# When does a liquidus reveal liquid demixing?

**Lecturer:** Take a model solder A–B at constant pressure, with A in the part of zinc and B in the part of lead. We want the liquidus of A. Let $x$ be the mole fraction of B in the liquid.

**Problem.** Pure solid A is the one solid considered, and it dissolves no B. The liquid is a regular solution with interaction parameter $\Omega$, where $\Omega>0$ disfavours mixing. The molar heat of fusion $L$ of A and $\Omega$ do not depend on temperature. All material parameters are assumed, so the results belong to the model:

| Quantity | Assumed value |
|---|---|
| melting temperature of A, $T_m$ | 700 K |
| heat of fusion of A, $L$ | 7 kJ/mol |
| interaction in liquid 1, $\Omega_1$ | 9 kJ/mol |
| interaction in liquid 2, $\Omega_2$ | 18 kJ/mol |

The gas constant is $R=$ 8.314 J/(mol K).

(a) At which $\Omega^*$ does the liquidus have a horizontal inflection, and at what temperature?
(b) Does liquid 1 have a stable miscibility gap?
(c) Does liquid 2? If so, at which temperature and compositions do two liquids coexist with solid A?

## The liquidus

**Student:** Why not skip the liquidus? A regular solution with positive $\Omega$ demixes below some critical temperature. That is a gap, whatever the solid does.

**Lecturer:** It is a gap among liquids. Whether it is stable depends on the solid. Relative to the pure liquids, the molar Gibbs energy of mixing is

$$g=RT[x\ln x+(1-x)\ln(1-x)]+\Omega x(1-x).$$

The chemical potential of A in the liquid, relative to pure liquid A, is

$$g-x\frac{\partial g}{\partial x}=RT\ln(1-x)+\Omega x^2.$$

With constant $L$, the entropy of fusion is $L/T_m$, and solid A lies at $-L(1-T/T_m)$ on the same scale. Equate the two and solve for $T$:

$$T(x)=\frac{L+\Omega x^2}{D(x)},\qquad D(x)=\frac{L}{T_m}-R\ln(1-x).$$

**Student:** Then a flat liquidus just needs $T'=0$. Why should that happen at $x=1/2$?

**Lecturer:** Because an inflection needs $T''=0$ as well. Differentiate $DT=L+\Omega x^2$:

$$D\,T'=2\Omega x-\frac{RT}{1-x}.$$

Differentiate again and set $T'=T''=0$. The two conditions are

$$2\Omega x=\frac{RT}{1-x},\qquad 2\Omega=\frac{RT}{(1-x)^2}.$$

Dividing the first by the second gives $x=1-x$. Hence $x=1/2$ and $T=\Omega/(2R)$.

**Student:** That could still be a flat maximum.

**Lecturer:** One more derivative at that point gives $D\,T'''=-16RT<0$. A nonzero third derivative after two vanishing ones makes it an inflection, with the liquidus falling on both sides.

Now put $x=1/2$ and $T=\Omega/(2R)$ into the liquidus:

$$\frac{\Omega}{2R}\left(\frac{L}{T_m}+R\ln2\right)=L+\frac{\Omega}{4}.$$

Collecting $\Omega$ gives

$$\boxed{\Omega^*=\frac{2RT_m}{1+(\ln2-\tfrac12)\,RT_m/L}}$$

**(a)** Here $RT_m=$ 5.82 kJ/mol and $RT_m/L=$ 0.831. The denominator is 1.161, so $\Omega^*=$ 10.0 kJ/mol. The inflection lies at $\Omega^*/(2R)=$ 603 K.

## Why this is the threshold for a stable gap

**Student:** You have a flat spot. You haven't shown that it has anything to do with demixing.

**Lecturer:** Look at the curvature of $g$:

$$\frac{\partial^2g}{\partial x^2}=\frac{RT}{x(1-x)}-2\Omega.$$

It is nowhere negative if $T\ge T_c=\Omega/(2R)$. Below $T_c$ it is negative around $x=1/2$, and $g$, which is symmetric about $x=1/2$, has two equal minima at $x_b<1/2$ and $1-x_b$. Their common tangent is horizontal, so these are the coexisting liquids. They satisfy

$$T=\frac{\Omega(1-2x_b)}{R\ln[(1-x_b)/x_b]}.$$

So the inflection sits at the critical point of the liquid.

**Student:** That settles one value of $\Omega$. Perhaps for a smaller $\Omega$ the gap emerges at some lower temperature.

**Lecturer:** Test the whole gap. Since the tangent is horizontal, the chemical potential of A in both liquids equals $g(x_b,T)$. Its excess over that of solid A is

$$\Delta(T)=g(x_b,T)+L\left(1-\frac{T}{T_m}\right).$$

If $\Delta>0$, the pair can lower its Gibbs energy by precipitating A. If $\Delta<0$, it is stable against solid A. As $T$ changes, $x_b$ moves, but $\partial g/\partial x=0$ there. Therefore

$$\frac{d\Delta}{dT}=R[x_b\ln x_b+(1-x_b)\ln(1-x_b)]-\frac{L}{T_m}<0.$$

Cooling raises $\Delta$. A gap that is not stable just below $T_c$ cannot become stable further down. The decision falls at $T_c$, where $x_b\to1/2$:

$$\Delta(T_c)=L-\frac{\Omega}{2}\left[\frac{L}{RT_m}+\ln2-\frac12\right].$$

This vanishes at $\Omega=\Omega^*$ and is negative for every larger $\Omega$. Hence a stable gap exists if and only if $\Omega>\Omega^*$.

**Student:** I'd have guessed $2RT_m$, by setting $T_c=T_m$. Isn't that the point where the gap rises above the solid?

**Lecturer:** At $x=1/2$ the liquid meets the solid at $T(1/2)$, not at $T_m$. Insert your value, 11.6 kJ/mol:

$$\Delta(T_c)=-RT_m\left(\ln2-\tfrac12\right).$$

That is −1.12 kJ/mol, already negative. Your guess lies above the threshold.

## The two liquids

**Lecturer:** **(b)** Since $\Omega_1<\Omega^*$, liquid 1 has no stable gap. Its critical temperature is $\Omega_1/(2R)=$ 541 K, while its liquidus at $x=1/2$ is at 587 K.

**Student:** So the gap doesn't exist?

**Lecturer:** It is hidden. If no solid A forms, a liquid with $x=1/2$ reaches its critical point after undercooling by 45.6 K. At equilibrium, solid A precipitates first.

**(c)** Since $\Omega_2>\Omega^*$, liquid 2 has a stable gap. It closes at $T_c=\Omega_2/(2R)=$ 1080 K.

**Student:** And its lower end?

**Lecturer:** There $\Delta=0$. As $T\to0$, $x_b\to0$ and $\Delta\to L>0$, whereas $\Delta(T_c)<0$. Because $\Delta$ falls steadily with $T$, it has one zero. At that zero the coexistence curve meets the liquidus:

$$\frac{\Omega_2(1-2x_b)}{R\ln[(1-x_b)/x_b]}=\frac{L+\Omega_2x_b^2}{L/T_m-R\ln(1-x_b)},\qquad 0<x_b<\tfrac12.$$

The numerical root is $x_b=$ 0.0539. Substituting it into the right-hand side, with $L$ and $\Omega_2$ in J/mol, gives a temperature of 674 K.

**Student:** You used the A-rich liquid. What if the other one gives a different temperature?

**Lecturer:** Put $1-x_b=$ 0.946 into the liquidus formula. It returns 674 K, as equal chemical potentials require. Solid A therefore coexists with both liquids at this temperature. Between it and $T_c$, the two-liquid state is stable. Below it, solid A precipitates from the pair.

The gap of liquid 2 cuts its liquidus twice, both times at the marked 674 K; between the cuts, that liquidus lies inside the gap and is not an equilibrium boundary. The gap of liquid 1 stays below its liquidus throughout. Plotted against $x$ are the liquidus $T(x)$ and the boundary of the gap for $\Omega_1=$ 9 kJ/mol and $\Omega_2=$ 18 kJ/mol, with $T_m=$ 700 K and $L=$ 7 kJ/mol held fixed.

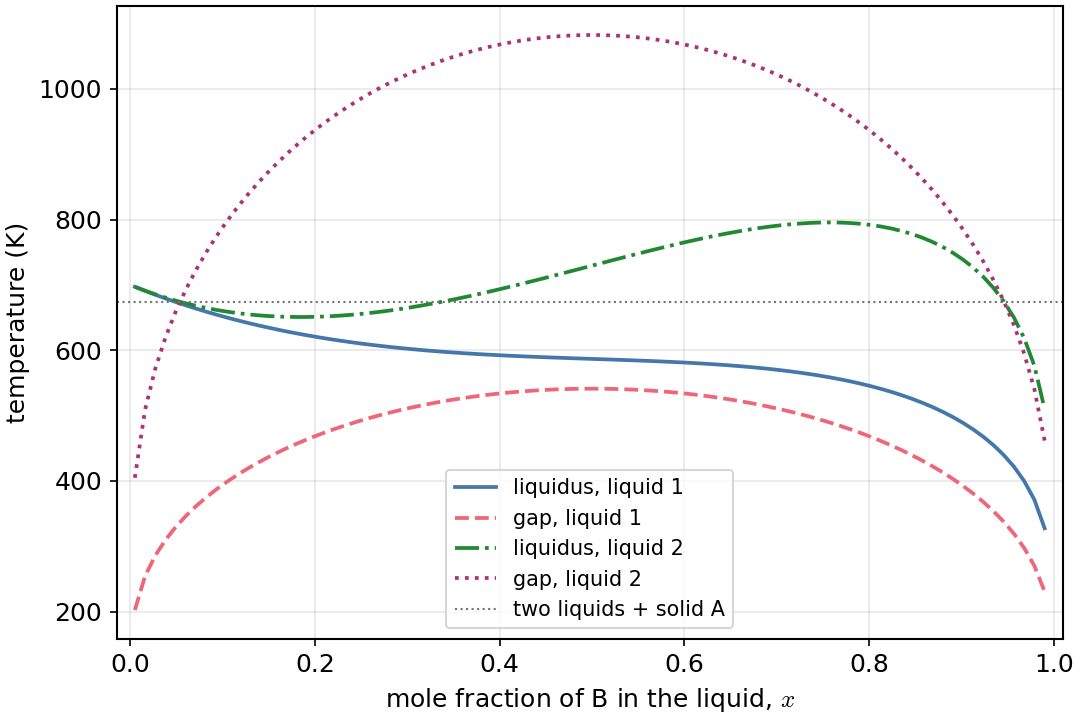

**Answers.** (a) $\Omega^*=$ 10.0 kJ/mol, with the inflection at $x=1/2$ and 603 K. (b) No: the gap of liquid 1 is hidden below the liquidus. (c) Yes: liquids with $x=$ 0.0539 and $x=$ 0.946 coexist with solid A at 674 K.